## N₂–H₂ abnormal glow over a titanium-coated wafer

**Problem.** A titanium-coated wafer of diameter 100 mm is the plane cathode of a DC glow in N₂–H₂ at $p=$ 300 Pa, with fixed composition and gas temperature. The current, 500 mA, is spread evenly over the coated face.

I model the ionisation coefficient as $\alpha=Ap\,e^{-Bp/E}$ and assume these parameters:

- $A=$ 8 Pa⁻¹ m⁻¹ and $B=$ 240 V Pa⁻¹ m⁻¹
- electron yield per ion $\gamma=$ 0.05
- ion mobility times pressure $\mu_+p=$ 20 Pa m² V⁻¹ s⁻¹

Find:

(a) the normal fall thickness, voltage and current density;
(b) the actual thickness and fall voltage;
(c) the pressure at which this current density would be normal;
(d) the normal voltage if ionisation follows a linear field.

**Premises.** I neglect electron space charge and let the field fall linearly to zero at the glow edge, $z=d$. In (a)–(c), $\alpha$ is evaluated at the mean field $V/d$.

**Solution (a).** One electron leaving the cathode makes $e^{\alpha d}-1$ ions, which must release one new electron. Hence $\alpha d=L$, with $L=\ln(1+1/\gamma)=$ 3.04, and

$$V=\frac{Bpd}{\ln(Apd/L)}.$$

I identify the normal glow with the minimum of $V$. Setting $dV/dd=0$ makes the logarithm 1, so

$$d_n=\frac{eL}{Ap},\qquad V_n=\frac{eBL}{A}.$$

The units are Pa⁻¹/(Pa⁻¹ m⁻¹) = m and (V Pa⁻¹ m⁻¹)/(Pa⁻¹ m⁻¹) = V. I get $d_n=$ 3.45 mm and $V_n=$ 248 V.

For the current, the field magnitude is $E(z)=2(V/d)(1-z/d)$. Poisson's equation gives the ion charge density $2\varepsilon_0V/d^2$. Multiplying by the drift speed $\mu_+E(0)$ at the cathode and adding the emitted electrons,

$$j=4(1+\gamma)\,\varepsilon_0\mu_+\frac{V^2}{d^3}.$$

The units are (F/m)(m² V⁻¹ s⁻¹)(V²)/m³ = A/m². With $\mu_+=$ 0.0667 m² V⁻¹ s⁻¹, $j_n=$ 0.373 mA/cm².

**(b)** With $x=d/d_n$,

$$\frac{V}{V_n}=\frac{x}{1+\ln x},\qquad \frac{j}{j_n}=\frac{1}{x(1+\ln x)^2}.$$

For $1/e<x<1$ both ratios rise as $x$ falls: this is the abnormal branch. Here $j=I/(\pi D^2/4)=$ 6.37 mA/cm², so $J=j/j_n=$ 17.1, which exceeds 1.

Put $u=1+\ln x>0$. Then $u^2e^{u-1}=1/J$, or $(u/2)e^{u/2}=\sqrt{e/J}/2$. With the principal Lambert function $W$,

$$\frac{u}{2}=W\!\left(\frac{\sqrt{e/J}}{2}\right),\qquad x=e^{u-1}.$$

I find $u=$ 0.337 and $x=$ 0.515. Therefore

- $d=xd_n=$ **1.78 mm**
- $V=V_nx/u=$ **380 V**

The plot below shows the fall voltage and thickness, relative to their normal values, against current on the abnormal branch, with the pressure fixed at 300 Pa and the wafer diameter at 100 mm. Just above the normal current the voltage hardly changes while the fall thins quickly; at higher currents the voltage climbs more steeply on the logarithmic current axis and the thinning slows.

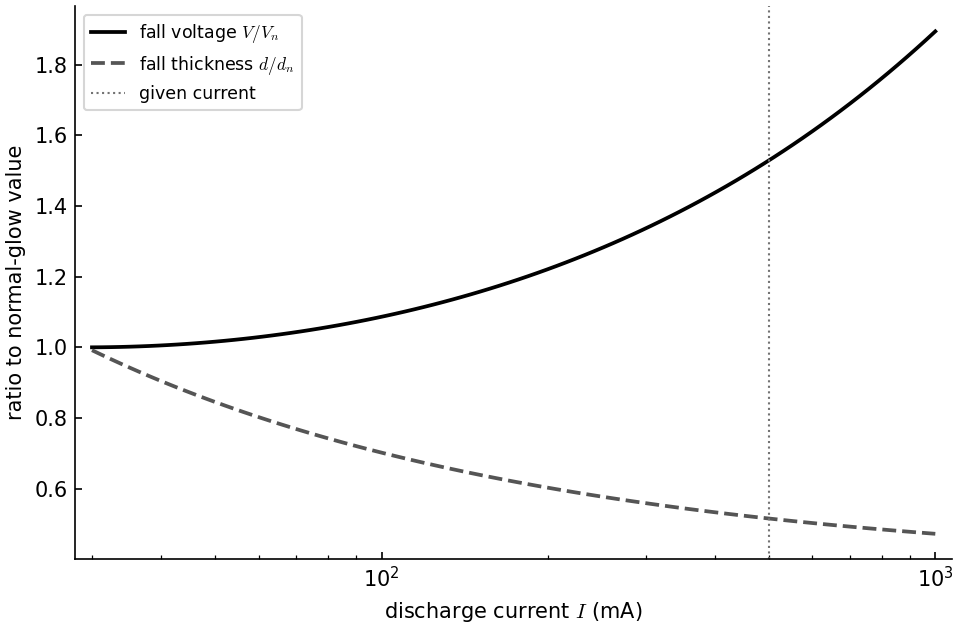

**(c)** $V_n$ is independent of $p$, while $\mu_+\propto p^{-1}$ and $d_n^{-3}\propto p^3$. So $j_n\propto p^2$, and the required pressure is $p\sqrt J=$ **1240 Pa**.

**(d)** Now I integrate $\alpha$ over the linear field. With $s=1-z/d$ and $b=Bp/E(0)$,

$$Apd\,G(b)=L,\quad G(b)=\int_0^1e^{-b/s}\,ds,\quad V=\frac{1}{2}\,\frac{BL}{A\,b\,G(b)}.$$

The minimum voltage needs the largest $bG(b)$, which I find numerically at $b=$ 0.610. Then $V_n=$ 3.02 $BL/A=$ **276 V**, above the mean-field value by 11 %.